## Dimensional penalty of widened-sigma sampling

### Premises and conventions

A memory cell has $d$ threshold-voltage deviations $\Delta V_1,\dots,\Delta V_d$. They are independent and normal, with zero mean and standard deviations $\sigma_1,\dots,\sigma_d$. For a six-transistor SRAM cell with one deviation per transistor, $d=6$. A stability margin $m$ is taken to be linear in the deviations,

$$m=m_0-\sum_{i=1}^{d}s_i\,\Delta V_i ,\qquad m_0>0,$$

where the sensitivities $s_i$ are dimensionless and not all zero. The cell fails when $m\le 0$.

Introduce the standardised variables $x_i=\Delta V_i/\sigma_i$ and the quantities

$$\sigma_m=\Big(\sum_{i=1}^{d}s_i^2\sigma_i^2\Big)^{1/2},\qquad a_i=\frac{s_i\sigma_i}{\sigma_m},\qquad \beta=\frac{m_0}{\sigma_m}.$$

Then $a$ is a unit vector, and dividing $m\le0$ by $\sigma_m$ gives the failure set

$$F=\{x\in\mathbb R^d:\ a\cdot x\ge\beta\},\qquad \beta>0.$$

The nominal density of $x$ is

$$f(x)=(2\pi)^{-d/2}e^{-|x|^2/2}.$$

Write $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi$ for its cumulative distribution function. Since $a\cdot x$ is a linear combination of independent standard normals with squared coefficients summing to 1, it is itself standard normal. The failure probability is therefore

$$P=\Phi(-\beta),$$

which at fixed $\beta$ does not depend on $d$.

### The widened estimator

Widened-sigma sampling draws all $d$ variables with standard deviation $c>1$ instead of 1. The sampling density is

$$g(x)=(2\pi c^2)^{-d/2}e^{-|x|^2/(2c^2)} .$$

Each sample carries the weight

$$w(x)=\frac{f(x)}{g(x)}=c^d\exp\!\Big[-\frac{|x|^2}{2}\Big(1-\frac1{c^2}\Big)\Big].$$

From $N$ independent samples $X_1,\dots,X_N$ drawn from $g$, the estimator is

$$\hat P=\frac1N\sum_{k=1}^{N}w(X_k)\,\mathbf 1_F(X_k),$$

where $\mathbf 1_F$ is 1 on $F$ and 0 elsewhere. Because $g$ is positive everywhere,

$$E_g[w\mathbf 1_F]=\int_F \frac{f}{g}\,g\,dx=\int_F f\,dx=P,$$

so $\hat P$ is unbiased. Its $N$ terms are independent and identically distributed, hence

$$\operatorname{Var}\hat P=\frac{M_d(c)-P^2}{N},\qquad M_d(c)=E_g[w^2\mathbf 1_F]=\int_F\frac{f^2}{g}\,dx .$$

The quantity $M_d(c)$ is the second moment of the weight restricted to failures. It remains to evaluate it.

### Evaluating the second moment

**Step 1: combine the exponents.** The prefactor of $f^2/g$ is $(2\pi)^{-d}(2\pi c^2)^{d/2}=c^d(2\pi)^{-d/2}$. The exponent is

$$-|x|^2+\frac{|x|^2}{2c^2}=-\frac{s}{2}|x|^2,\qquad s=2-\frac1{c^2}.$$

For $c>1$ the parameter $s$ lies between 1 and 2, so the integral converges. Thus

$$M_d(c)=\frac{c^d}{(2\pi)^{d/2}}\int_{a\cdot x\ge\beta}e^{-s|x|^2/2}\,dx .$$

**Step 2: rotate.** Choose an orthogonal matrix $Q$ whose first row is $a^{T}$, and set $y=Qx$. Then $y_1=a\cdot x$, $|y|=|x|$ and $|\det Q|=1$. The failure condition becomes $y_1\ge\beta$ and places no restriction on $y_2,\dots,y_d$. These $d-1$ coordinates are the irrelevant dimensions. Their number is $d-1$ even when every transistor has a nonzero sensitivity, because relevance is a property of directions in the standardised space.

**Step 3: factorise.** The integrand is a product over coordinates, so

$$M_d(c)=\left[\frac{c}{\sqrt{2\pi}}\int_\beta^\infty e^{-sy_1^2/2}\,dy_1\right]\left[\frac{c}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-sy^2/2}\,dy\right]^{d-1}.$$

**Step 4: integrate.** Substitute $t=\sqrt s\,y$ in both brackets. The second bracket becomes

$$r(c)=\frac{c}{\sqrt s}=\frac{c}{\sqrt{2-1/c^2}}=\frac{c^2}{\sqrt{2c^2-1}} .$$

The first becomes

$$\frac{c}{\sqrt s}\int_{\beta\sqrt s}^{\infty}\varphi(t)\,dt=r(c)\,\Phi(-\beta\sqrt s).$$

Multiplying the factors gives the result

$$\boxed{\,M_d(c)=\left[\frac{c^2}{\sqrt{2c^2-1}}\right]^{d}\Phi\!\left(-\beta\sqrt{2-\frac1{c^2}}\right)\,}$$

At $c=1$ the right-hand side reduces to $\Phi(-\beta)=P$. This is the second moment of plain Monte Carlo, whose weight is 1.

### Growth with dimension

The base of the power exceeds 1 for every $c>1$, because

$$r^2-1=\frac{c^4-2c^2+1}{2c^2-1}=\frac{(c^2-1)^2}{2c^2-1}>0 .$$

At fixed $c$ and $\beta$, the second moment therefore grows exponentially with $d$. For the variance of a single weighted sample, $V_d=M_d-P^2$, the result gives

$$V_{d+1}-V_d=(r-1)M_d>0,\qquad \lim_{d\to\infty}\frac{V_d}{r^d}=\Phi(-\beta\sqrt s).$$

The variance thus increases at every added dimension, and its leading growth is $r^d$. The constant $P^2$ is subtracted from an exponential, so the ratio $V_{d+1}/V_d$ equals $r$ in the limit of large $d$.

The origin of the growth is visible in the weight itself. In rotated coordinates,

$$w=\prod_{j=1}^{d}w_j,\qquad w_j=c\,e^{-(1-1/c^2)y_j^2/2}.$$

Under $g$ the $y_j$ are independent normals with standard deviation $c$. For each irrelevant coordinate, $E_g[w_j]=1$ and $E_g[w_j^2]=r$. Such a factor leaves the mean of the estimator unchanged and multiplies the single-sample second moment $E_g[w^2\mathbf 1_F]$ by $r$.

To isolate the penalty, consider a second sampling density that widens $y_1$ to standard deviation $c$ and leaves $y_2,\dots,y_d$ at standard deviation 1. Its weight is $w_1$ alone, and its second moment is

$$M_1(c)=r(c)\,\Phi(-\beta\sqrt s).$$

The dimensional penalty of widening all directions is consequently

$$\frac{M_d(c)}{M_1(c)}=r(c)^{\,d-1}.$$

### Comparison with plain Monte Carlo

For equal $N$, widened sampling has the smaller variance when $M_d(c)<P$. Taking logarithms of $r^d\,\Phi(-\beta\sqrt s)<\Phi(-\beta)$ and dividing by $\ln r>0$ gives

$$d<d_*(c)=\frac{\ln\!\big[\Phi(-\beta)/\Phi(-\beta\sqrt s)\big]}{\ln r(c)} .$$

Since $\sqrt s>1$, the argument of the upper logarithm exceeds 1 and $d_*$ is positive. For $d>d_*$, widening with that $c$ increases the variance above that of plain Monte Carlo.

### The best spread at a given dimension

The growth law above holds $c$ fixed. The spread can instead be chosen for each $d$ to minimise $M_d$. Since $1/c^2=2-s$, one has $r=1/\sqrt{s(2-s)}$, and therefore

$$\ln M_d=-\frac d2\ln[s(2-s)]+\ln\Phi(-\beta\sqrt s),\qquad 1<s<2 .$$

Let $z=\beta\sqrt s$ and $h(z)=\varphi(z)/\Phi(-z)$. Differentiation gives

$$\frac{d\ln M_d}{ds}=\frac{d\,(s-1)}{s(2-s)}-\frac{\beta^2}{2}\frac{h(z)}{z},$$

where the $d$ multiplying $(s-1)$ is the dimension.

This derivative increases with $s$, as the following two points show.

1. The first term is the derivative of $-\frac d2[\ln s+\ln(2-s)]$, whose second derivative $\frac d2[s^{-2}+(2-s)^{-2}]$ is positive.

2. The ratio $h(z)/z$ decreases with $z$. From $h'=h(h-z)$,
$$\frac{d}{dz}\frac{h}{z}=\frac{h}{z^2}\,[\,z(h-z)-1\,],$$
which is negative if $h<z+1/z$. To prove this bound, define
$$D(z)=\Phi(-z)-\frac{z\,\varphi(z)}{1+z^2},\qquad D'(z)=-\frac{2\varphi(z)}{(1+z^2)^2}<0 .$$
Since $D\to0$ as $z\to\infty$ and $D$ decreases, $D(z)>0$ at every finite $z>0$. Rearranging $D>0$ gives $h<(1+z^2)/z$.

As $s\to1$ the derivative of $\ln M_d$ tends to $-\beta h(\beta)/2<0$, and as $s\to2$ it tends to $+\infty$. It therefore vanishes at one value of $s$, which is the minimum. Multiplying the stationarity condition by $s$, and using $\beta^2s=z^2$ together with $(s-1)/(2-s)=c^2-1$, gives

$$c_{\rm opt}^2=1+\frac{z\,h(z)}{2d},\qquad z=\beta\sqrt{2-\frac1{c_{\rm opt}^2}} .$$

This is an implicit equation for $c_{\rm opt}$, because $z$ contains it. The bound on $h$ and $z^2<2\beta^2$ imply

$$c_{\rm opt}^2-1<\frac{2\beta^2+1}{2d}.$$

Hence $c_{\rm opt}\to1$ as $d\to\infty$ at fixed $\beta$. In the same limit $s\to1$, and since $r>1$,

$$\Phi(-\beta\sqrt s)<M_d(c_{\rm opt})<P .$$

The upper bound holds because $\ln M_d$ starts at $\ln P$ for $s=1$ and initially decreases. Both bounds converge to $P$. Re-optimising the spread thus removes the exponential growth, but the advantage over plain Monte Carlo then vanishes as the number of dimensions increases.

Widened sampling of all $d$ variables is compared with plain Monte Carlo through the ratio of their second moments, $M_d/P$, plotted against the spread $c$ at fixed $\beta$ = 4.87, the value of the model cell treated below. From six dimensions upwards the curves show a minimum, which moves towards $c=1$ and becomes shallower as $d$ increases. For the largest $d$ shown, too wide a spread lifts the second moment above that of plain Monte Carlo.

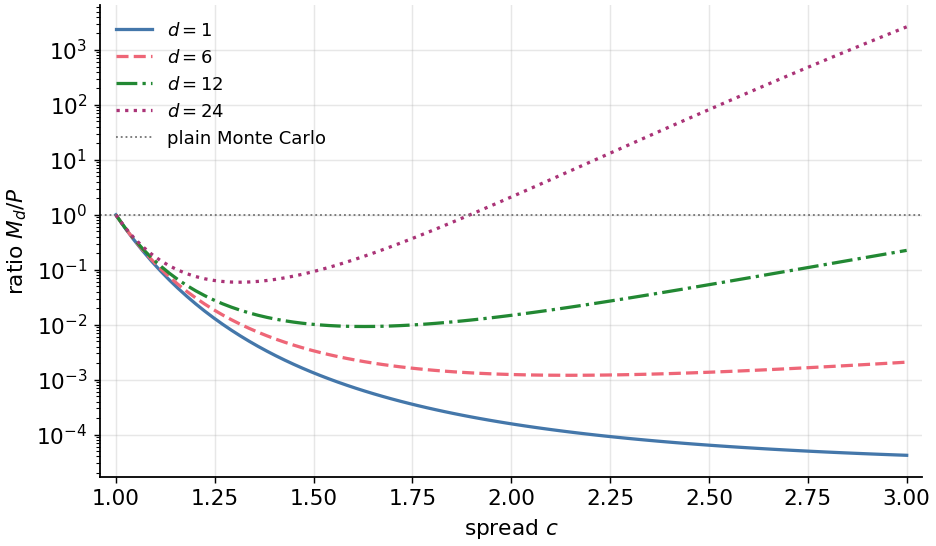

### Numerical illustration: a six-transistor cell

Consider a model 6T cell with an assumed nominal margin $m_0$ = 130 mV and the following assumed standard deviations and sensitivities.

| Transistor | $\sigma_i$ (mV) | $s_i$ |
|---|---:|---:|
| Left pull-down | 25 | 0.6 |
| Left access | 30 | -0.5 |
| Left pull-up | 35 | 0.2 |
| Right pull-down | 25 | -0.3 |
| Right access | 30 | 0.4 |
| Right pull-up | 35 | -0.10 |

The margin has standard deviation $\sigma_m$ = 26.7 mV. The boundary therefore lies at $\beta$ = 4.87, and the model's failure probability is $P$ = 5.48 × 10⁻⁷.

Let all six variables be drawn with spread $c$ = 2. Then $s$ = 1.75, $r$ = 1.51 and $\Phi(-\beta\sqrt s)$ = 5.69 × 10⁻¹¹. The second moment is

$M_6=r^6\,\Phi(-\beta\sqrt s)$ = 6.80 × 10⁻¹⁰.

The five irrelevant directions contribute the penalty $r^5$ = 7.90.

Require a relative standard error $\varepsilon$ = 10 percent, defined by $\varepsilon^2=\operatorname{Var}\hat P/P^2$. The variance formula then gives the sample number

$$N=\frac{1}{\varepsilon^2}\left(\frac{M}{P^2}-1\right),$$

with $M$ the second moment of the chosen scheme. Solving the implicit equation for six dimensions gives $c_{\rm opt}$ = 2.15, which supplies the last row below.

| Sampling scheme | $M/P^2$ | $N$ |
|---|---:|---:|
| Plain Monte Carlo, $M=P$ | 1.83 × 10⁶ | 1.83 × 10⁸ |
| Spread 2 along $a$ alone | 287 | 2.86 × 10⁴ |
| Spread 2 in all six variables | 2270 | 2.27 × 10⁵ |
| Spread $c_{\rm opt}$ in all six variables | 2190 | 2.19 × 10⁵ |

The break-even dimension for spread 2 is $d_*$ = 22.2. Six lies below it, so widening all variables of this model cell needs fewer samples than plain Monte Carlo. Relative to widening along $a$ alone, it multiplies the required number of samples by 7.92.